# Corrections to the linear law of phonon damping

Carriers in a doped semiconductor damp a longitudinal acoustic phonon. In the simplest cold-gas model the rate is $A\omega$, with $\omega$ the phonon frequency and $A$ a constant. The figure estimates how far three effects move the rate from that law, using rough parameters for n-type silicon with $10^{20}$ carriers per cm³. Its six long ellipsoidal valleys are replaced by equal spheres of Fermi wavevector $k_F$.

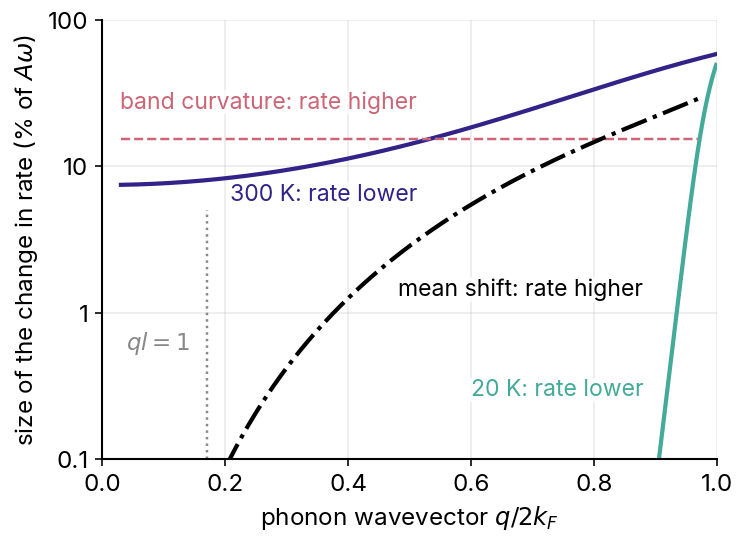

**What is drawn.** The horizontal axis is the phonon wavevector $q/2k_F$, from 0 to 1. The vertical axis is logarithmic and gives the size of each change, from 0.1 to 100 % of $A\omega$. Labels give the direction.

- A solid dark blue curve, "300 K: rate lower", starts almost flat at about 7.5 % and climbs to nearly 60 % at the right edge.
- A solid teal curve, "20 K: rate lower", enters from below only near 0.9, then shoots up to about 50 %.
- A dashed salmon line, "band curvature: rate higher", is level at about 15 %. The blue curve crosses it just right of the middle.
- A black dash-dotted curve, "mean shift: rate higher", rises from 0.1 % near 0.2 to almost 30 %, crossing the dashed line near 0.8.
- A short dotted grey vertical near 0.17 marks $ql=1$, where $l$ is the carriers' mean free path.

**What it means.** The flat start of the blue curve measures the empty states at the band bottom, where long waves find their slowest partners. An empty fraction of 7.5 % means $\mu/k_BT=\ln(92.5/7.5)\approx2.5$, so the chemical potential $\mu$ is about 65 meV at 300 K. Larger $q$ needs faster carriers, whose states are emptier.

Cooling to 20 K removes this loss over most of the range, but hardly at the right edge, where the solid curves nearly meet. There the phonon probes states centred almost on the Fermi energy, and these are about half filled even in the cold gas.

The mean shift is the part of the strain coupling common to all valleys. Carriers screen it well at long waves and poorly at short ones, so it is negligible near 0.2 and a leading correction near the edge. Band curvature has no such range: it raises the slope of the law itself. Where these two curves cross, they would together raise the cold rate by $1.15^2-1\approx32\,\%$ if they acted independently, while the 20 K loss is still below the frame.

Two larger cautions set the limits of this scale. Left of the dotted line the plane-wave picture fails, and even at mid-range collisions can change the rate by tens of per cent. Real ellipsoidal valleys also replace the single cutoff near $2k_F$ by two, at about 0.8 and 1.7 on this axis for $q$ along [100].